Reduction of the 9j symbol with a unit corner argument

1. Statement

I want to reduce to a single 6j symbol a 9j symbol that has 1 in its corner and a pair of equal arguments in both its third row and its third column. I write all symbols row by row, with semicolons between the rows. With the abbreviation

X = a(a+1) − b(b+1) − d(d+1) + e(e+1),   (1)

the statement to be proved is

{a b c; d e c; g g 1} = (−1)^(b+c+d+g) 2X {a b c; e d g} / √[2c(2c+1)(2c+2) · 2g(2g+1)(2g+2)].   (2)

All arguments are non-negative integers or half-integers. I assume c ≥ 1/2 and g ≥ 1/2, and I assume that (a, b, c), (d, e, c), (a, d, g) and (b, e, g) are triads, meaning that each triple obeys the triangle inequalities and has an integer sum. The exponent b+c+d+g is then an integer, because it equals (a+b+c) + (a+d+g) − 2a.

2. Premises and conventions

I measure angular momenta in units of ħ. For an angular momentum J, with ladder operators J± = Jx ± iJy, I use basis states that obey

Jz |j m⟩ = m |j m⟩,
J± |j m⟩ = √[j(j+1) − m(m±1)] |j m±1⟩.   (3)

I call any set of 2j+1 vectors obeying (3) a standard multiplet, whether or not it is normalised. A state with j = 0 is a scalar state, and all three components of J annihilate it.

The Clebsch–Gordan coefficients ⟨j₁ m₁, j₂ m₂|j m⟩ are real and follow the Condon–Shortley convention: the coefficient with m₁ = j₁ and m = j is positive. I take three of their standard properties as known:

⟨j₁ m₁, j₂ m₂|j m⟩ = (−1)^(j₁+j₂−j) ⟨j₂ m₂, j₁ m₁|j m⟩,   (4)

⟨j m, j −m|0 0⟩ = (−1)^(j−m) / √(2j+1),   (5)

⟨j₁ m₁, j₂ m₂|j₃ −m₃⟩ = (−1)^(j₁−j₂−m₃) √(2j₃+1) (j₁ j₂ j₃; m₁ m₂ m₃).   (6)

The last factor in (6) is the 3j symbol, which is unchanged by a cyclic permutation of its columns. The order of the labels in a coupled ket is their order in the Clebsch–Gordan coefficient, so reversing one coupling costs the phase in (4).

I define the 6j symbol by the recoupling of three angular momenta:

⟨(j₁ j₂)j₁₂, j₃; j m | j₁, (j₂ j₃)j₂₃; j m⟩
= (−1)^(j₁+j₂+j₃+j) √[(2j₁₂+1)(2j₂₃+1)] {j₁ j₂ j₁₂; j₃ j j₂₃}.   (7)

It is unchanged by any permutation of its columns and by the exchange of upper and lower arguments in two columns at once.

For the 9j symbol I take four angular momenta A, B, D, E, with quantum numbers a, b, d, e. They act on four separate factors of a product space, so components of different ones commute. Their sum is J = A + B + D + E. The definition is

⟨(a b)c, (d e)f; j m | (a d)g, (b e)h; j m⟩
= √[(2c+1)(2f+1)(2g+1)(2h+1)] {a b c; d e f; g h j}.   (8)

An even permutation of rows leaves this symbol unchanged, and an odd one multiplies it by −1 raised to the sum of all nine arguments. A 6j or 9j symbol with a broken triad is zero.

I need the case f = c and h = g, for which I introduce the names

Φ(j,m) = |(a b)c, (d e)c; j m⟩,
Ψ(j,m) = |(a d)g, (b e)g; j m⟩,
N(j) = {a b c; d e c; g g j}.

Definition (8) then reads

⟨Φ(j,m)|Ψ(j,m)⟩ = (2c+1)(2g+1) N(j).   (9)

I also name the two partial sums C = A + B and G = A + D. On the states Φ the operator C² has the value c(c+1), and on the states Ψ the operator G² has the value g(g+1).

3. Two facts about multiplets

First, the overlap of two standard multiplets P(m) and Q(m) with the same j does not depend on m. To see this I take m < j and evaluate ⟨J₊P(m)|J₊Q(m)⟩ in two ways. By (3) it equals [j(j+1) − m(m+1)] ⟨P(m+1)|Q(m+1)⟩. Moving the left J₊ across and using J₋J₊ = J² − Jz² − Jz, I find that it also equals [j(j+1) − m(m+1)] ⟨P(m)|Q(m)⟩. The bracket is not zero for m < j, so neighbouring overlaps are equal.

Second, a vector operator turns a scalar state into a standard multiplet with j = 1. Let U be a vector operator with Hermitian Cartesian components and with spherical components

U₊₁ = −(Ux + iUy)/√2,   U₀ = Uz,   U₋₁ = (Ux − iUy)/√2.

Being a vector operator means that, for q = −1, 0, 1,

[Jz, U_q] = q U_q,
[J±, U_q] = √[2 − q(q±1)] U_(q±1).   (10)

Each of A, B, D, E obeys (10), and so do C and G. I apply (10) to a scalar state Θ. In each commutator the term with J on the right vanishes, and what remains is (3) with j = 1 and m = q for the three vectors U_q Θ.

Now I combine the two facts. For two such operators U and W and two scalar states Θ and Θ′, the overlap ⟨U_q Θ|W_q Θ′⟩ is independent of q, so it equals one third of its sum over q. In that sum the mixed terms in x and y cancel between q = +1 and q = −1, with no reordering of operators:

Σ_q (U_q)† W_q = UxWx + UyWy + UzWz = U·W.

Therefore, for each q,

⟨U_q Θ|W_q Θ′⟩ = (1/3) ⟨Θ|U·W|Θ′⟩.   (11)

4. The symbol with a zero corner

To find N(0) I first show that a scalar state built from three angular momenta does not depend on which neighbouring pair is coupled first:

|(j₁ j₂)j₃, j₃; 0 0⟩ = |j₁, (j₂ j₃)j₁; 0 0⟩.   (12)

I compare the coefficients of the product state with projections m₁, m₂, m₃, whose sum is zero. By (5) and (6) the coefficient on the left is

⟨j₁ m₁, j₂ m₂|j₃ −m₃⟩ ⟨j₃ −m₃, j₃ m₃|0 0⟩ = (−1)^(j₁−j₂+j₃) (j₁ j₂ j₃; m₁ m₂ m₃).

On the right, after a cyclic permutation of the 3j columns, it is

⟨j₂ m₂, j₃ m₃|j₁ −m₁⟩ ⟨j₁ m₁, j₁ −m₁|0 0⟩ = (−1)^(j₁+j₂−j₃−2m₁) (j₁ j₂ j₃; m₁ m₂ m₃).

Both exponents are integers, and their sum 2(j₁ − m₁) is even. The two signs therefore agree, which proves (12). The overlap of the two sides of (12) is 1, and inserting this in (7) gives the 6j symbol with one zero:

{j₁ j₂ j₃; j₃ 0 j₁} = (−1)^(j₁+j₂+j₃) / √[(2j₁+1)(2j₃+1)].   (13)

I apply (12) to Φ(0,0) with (j₁, j₂, j₃) = (c, d, e), and to Ψ(0,0) with (j₁, j₂, j₃) = (g, b, e):

Φ(0,0) = |((a b)c, d)e, e; 0 0⟩,
Ψ(0,0) = |((a d)g, b)e, e; 0 0⟩.

In both states A + B + D is now coupled to the value e and then joined to E in the same way. I expand this last coupling with (5) and use the orthonormality of the states of E. The overlap becomes a sum of 2e+1 overlaps of three-momentum states, each with weight 1/(2e+1). These are all equal by the first fact of section 3, so

⟨Φ(0,0)|Ψ(0,0)⟩ = ⟨(a b)c, d; e m | (a d)g, b; e m⟩.   (14)

To bring the right side into the form (7), I reverse one coupling in each state with (4):

|(a b)c, d; e m⟩ = (−1)^(a+b−c) |(b a)c, d; e m⟩,
|(a d)g, b; e m⟩ = (−1)^(g+b−e) |b, (a d)g; e m⟩.

Definition (7) then supplies the factor (−1)^(b+a+d+e) √[(2c+1)(2g+1)] {b a c; d e g}. The three exponents add up to

(a+b−c) + (g+b−e) + (b+a+d+e) = (b+c+d+g) + 2(a+b−c),

and the last term is even because (a, b, c) is a triad. I exchange the first two columns of the 6j symbol and divide by (2c+1)(2g+1), as (9) requires. This gives

N(0) = (−1)^(b+c+d+g) {a b c; e d g} / √[(2c+1)(2g+1)].   (15)

5. The j = 1 states from the scalar states

The operator C commutes with C² and with (D + E)². The three vectors C_q Φ(0,0) therefore stay in the subspace in which both pairs, (a b) and (d e), have angular momentum c. By section 3 they form a standard multiplet with j = 1. In the coupling of c with c each value j = 0, 1, …, 2c occurs once, and j = 1 is present because c ≥ 1/2. Hence

C_q Φ(0,0) = λ Φ(1,q),

where λ is the same for all q because both sides obey the same ladder relations.

The modulus of λ follows from (11) with U = W = C and Θ = Θ′ = Φ(0,0):

|λ|² = (1/3) ⟨Φ(0,0)|C²|Φ(0,0)⟩ = c(c+1)/3.

For its phase I write the scalar state in the basis |m, m′⟩, where m is the projection of C and m′ that of D + E. By (5),

Φ(0,0) = Σ_m (−1)^(c−m) |m, −m⟩ / √(2c+1).

I act with C₊₁ = −C₊/√2 and pick out the coefficient of |c, 1−c⟩. It comes from the term m = c − 1, whose coefficient is −1/√(2c+1) and on which the ladder operator C₊ gives the factor √(2c). The product of the three factors is

(−1/√2) · √(2c) · (−1/√(2c+1)) = √[c/(2c+1)],

which is positive. The coefficient of |c, 1−c⟩ in Φ(1,1) is positive by the Condon–Shortley convention. So λ is real and positive, and

Φ(1,q) = √[3/(c(c+1))] C_q Φ(0,0).   (16)

In the states Ψ the first member of the final coupling is G, just as C is in the states Φ. The same argument, with g ≥ 1/2, gives

Ψ(1,q) = √[3/(g(g+1))] G_q Ψ(0,0).   (17)

I take the overlap of (16) with (17) and use (11) with U = C and W = G. The factor 3 from the two normalisations cancels the factor 1/3:

⟨Φ(1,q)|Ψ(1,q)⟩ = ⟨Φ(0,0)|C·G|Ψ(0,0)⟩ / √[c(c+1) g(g+1)].   (18)

6. The operator C·G on a scalar state

Multiplying out, with different angular momenta commuting, I have

C·G = (A + B)·(A + D) = A² + A·B + A·D + B·D.

The same three mixed products appear in the square of A + B + D = J − E:

(J − E)² = A² + B² + D² + 2(A·B + A·D + B·D).

Each Cartesian component of E commutes with the same component of J, so the left side is also E² + (J − 2E)·J. Eliminating the mixed products between the two equations gives the operator identity

2 C·G = A² − B² − D² + E² + (J − 2E)·J.   (19)

In the last term J stands on the right, so this term annihilates a scalar state. The four squares have the fixed values a(a+1), b(b+1), d(d+1) and e(e+1) on the whole product space, and they enter with the signs of (1). Every scalar state is thus an eigenstate of C·G with eigenvalue X/2, and in particular

C·G Ψ(0,0) = (X/2) Ψ(0,0).   (20)

7. The result

I insert (20) into (18) and convert both overlaps to 9j symbols with (9). The factor (2c+1)(2g+1) is common to the two sides and drops out:

N(1) = X N(0) / (2√[c(c+1) g(g+1)]).   (21)

With (15) for N(0) and the abbreviation w(j) = √[j(j+1)(2j+1)], this becomes

{a b c; d e c; g g 1} = (−1)^(b+c+d+g) X {a b c; e d g} / [2 w(c) w(g)].   (22)

Since 2c(2c+1)(2c+2) = 4w(c)², and likewise for g, the square root in (2) equals 4 w(c) w(g). So (22) is the statement (2), and the proof is complete.

The four triads that I assumed are the four triads of the 6j symbol {a b c; e d g}. If one of them is broken, the 9j and 6j symbols both vanish. The conditions c ≥ 1/2 and g ≥ 1/2 entered through (16) and (17). For c = 0 or g = 0 the 9j symbol is zero because (0, 0, 1) is not a triad, while the right side of (2) is undefined.

Within its range, (22) shows that the 9j symbol vanishes whenever a(a+1) + e(e+1) = b(b+1) + d(d+1). This includes the case a = b, d = e and the case a = d, b = e.

8. Checks of sign and normalisation

I set b = d = 0 and a = e = c = g = t, with t ≥ 1/2. Then Φ(1,q) and Ψ(1,q) are the same state, namely A coupled with E, so (9) demands N(1) = 1/(2t+1)². In (22) I have X = 2t(t+1), the phase is (−1)^(2t), and (13) gives {t 0 t; t 0 t} = (−1)^(2t)/(2t+1). The two phases cancel, and the quotient is 2t(t+1)/[2t(t+1)(2t+1)²] = 1/(2t+1)², as required.

Next I set a = e = 0 and b = d = c = g = t. Now Φ(1,q) couples B with D and Ψ(1,q) couples D with B, so by (4) their overlap is (−1)^(2t−1). In (22) I have X = −2t(t+1), the phase is (−1)^(4t) = 1, and the 6j symbol has the same value as before. The result is N(1) = (−1)^(2t−1)/(2t+1)², again in agreement with (9).

Finally I exchange the first two rows, so that a ↔ d and b ↔ e. This reverses X and leaves the 6j symbol unchanged, and the right side of (22) is multiplied by (−1)^(a+e−b−d+1). The row symmetry of the 9j symbol demands (−1)^(a+b+d+e+2c+2g+1). The exponents differ by the even number 2(b+c+d+g), so the two factors agree.

9. The cross product of two spins

I take two spins S₁ and S₂ on separate factors, with quantum numbers s₁ ≥ 1/2 and s₂ ≥ 1/2, and couple them in that order to states |S M⟩. I want the matrix elements of V = S₁ × S₂. For a vector operator T I write the Wigner–Eckart theorem as

⟨S M|T_q|S′ M′⟩ = (−1)^(S−M) (S 1 S′; −M q M′) ⟨S‖T‖S′⟩.   (23)

In this convention a single spin s has the reduced matrix element w(s).

Let T be the rank-1 tensor product of the two spins, T_q = Σ ⟨1 μ, 1 ν|1 q⟩ (S₁)_μ (S₂)_ν, summed over μ and ν. For q = 0 the coefficients are ±1/√2 for (μ, ν) = (±1, ∓1) and zero for (0, 0), so

T₀ = (i/√2)(S₁x S₂y − S₁y S₂x) = (i/√2) Vz.

Both T and V obey (10) with the total spin as J, which extends this relation to the other components: V = −i√2 T. The standard theorem for a tensor product of operators acting on separate factors gives the reduced element of T, and hence

⟨S‖V‖S′⟩ = −i√2 √[3(2S+1)(2S′+1)] w(s₁) w(s₂) {s₁ s₁ 1; s₂ s₂ 1; S S′ 1}.   (24)

I move the third row to the top. This permutation is cyclic, hence even, and it yields {S S′ 1; s₁ s₁ 1; s₂ s₂ 1}. That symbol has the form (22) even when S ≠ S′, with a = S, b = S′, c = 1, d = e = s₁ and g = s₂. The terms in d and e cancel in X, and w(1) = √6, so

{s₁ s₁ 1; s₂ s₂ 1; S S′ 1}
= (−1)^(S′+1+s₁+s₂) [S(S+1) − S′(S′+1)] {S S′ 1; s₁ s₁ s₂} / [2√6 w(s₂)].   (25)

On inserting (25) in (24), the factors √6 and w(s₂) cancel and I obtain

⟨S‖V‖S′⟩ = (i/2) (−1)^(S′+s₁+s₂) [S(S+1) − S′(S′+1)] √[(2S+1)(2S′+1)] w(s₁) {S S′ 1; s₁ s₁ s₂}.   (26)

The first bracket vanishes for S = S′, and the triad (S, S′, 1) restricts the difference of S and S′ to at most 1. The cross product therefore has no matrix elements within a multiplet, and its selection rule is S = S′ ± 1.

The spin commutation relations give an independent route to that bracket. They yield [S₁·S₂, S₁] = i S₁ × S₂, and since S₁·S₂ differs from (S₁ + S₂)²/2 by a constant,

⟨S M|V|S′ M′⟩ = −(i/2) [S(S+1) − S′(S′+1)] ⟨S M|S₁|S′ M′⟩.   (27)

10. Numerical illustration: a Cu²⁺ dimer

I take a model dimer of two neighbouring Cu²⁺ impurity ions in an oxide layer and assume that each carries a spin 1/2. I define the model by the Hamiltonian

H = K S₁·S₂ + Λ·(S₁ × S₂),   (28)

with an assumed isotropic exchange constant K = 10 meV and a Dzyaloshinskii–Moriya vector of assumed length Λ = 1 meV, along which I put the z axis. All energies below belong to this model.

For s₁ = s₂ = 1/2 the total spin is 0 or 1, and I need the element with S = 1 and S′ = 0. By the 6j symmetries and (13),

{1 0 1; 1/2 1/2 1/2} = {1/2 1/2 1; 1 0 1/2} = 1/√6.

With X = 2, w(1/2) = √(3/2) and a positive phase, (25) gives

{1/2 1/2 1; 1/2 1/2 1; 1 0 1} = 1/(3√6) = 0.1361,

and (26) gives ⟨1‖V‖0⟩ = −i√3/2. From (5) and (6) I have (1 1 0; 0 0 0) = −1/√3, so (23) yields

⟨1 0|Vz|0 0⟩ = −i/2.   (29)

This agrees with (27): the singlet is |0 0⟩ = (|↑↓⟩ − |↓↑⟩)/√2, and S₁z turns it into |1 0⟩/2.

The exchange term of (28) has the value −(3/4)K in the singlet and K/4 in the triplet. The operator Vz conserves M and has no elements within the triplet, so the states |1 ±1⟩ remain eigenstates with energy K/4. In the basis |0 0⟩, |1 0⟩ the remaining block of H has the rows (−(3/4)K, iΛ/2) and (−iΛ/2, K/4). Its eigenvalues are

ε± = −K/4 ± R/2,   R = √(K² + Λ²).   (30)

The eigenvector of the lower one is

cos θ |0 0⟩ + i sin θ |1 0⟩,   tan 2θ = Λ/K,

with θ between 0 and π/4. Its triplet weight is sin²θ = (1 − K/R)/2, and by (29) the expectation value of the cross product in it is ⟨Vz⟩ = −sin θ cos θ = −Λ/(2R).

With the assumed parameters the ground level lies at ε₋ = -7.525 meV, the pair |1 ±1⟩ at 2.500 meV and the top level at ε₊ = 2.525 meV. The Dzyaloshinskii–Moriya term thus splits the triplet by (R − K)/2 = 0.0249 meV through its coupling to the singlet. The ground state has a mixing angle θ = 2.86°, a triplet weight of 0.248 percent and a cross product ⟨(S₁ × S₂)z⟩ = −0.0498 in units of ħ².

How do the levels of the dimer move as the Dzyaloshinskii–Moriya term grows? I plot ε₊ and ε₋ from (30), together with the energy K/4 of the pair |1 ±1⟩, against Λ at fixed K = 10 meV. The pair does not move, while the other two levels repel each other, quadratically for Λ ≪ K, where the assumed Λ = 1 meV lies, and almost linearly for Λ well above K.

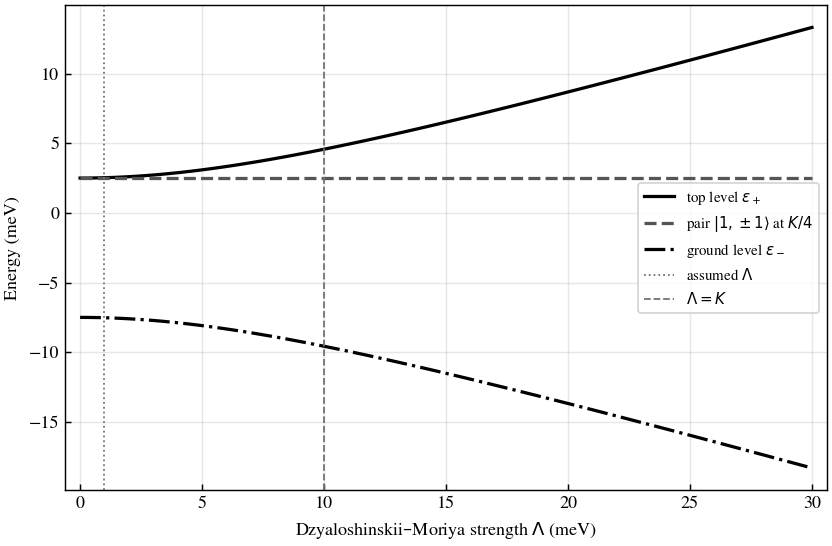

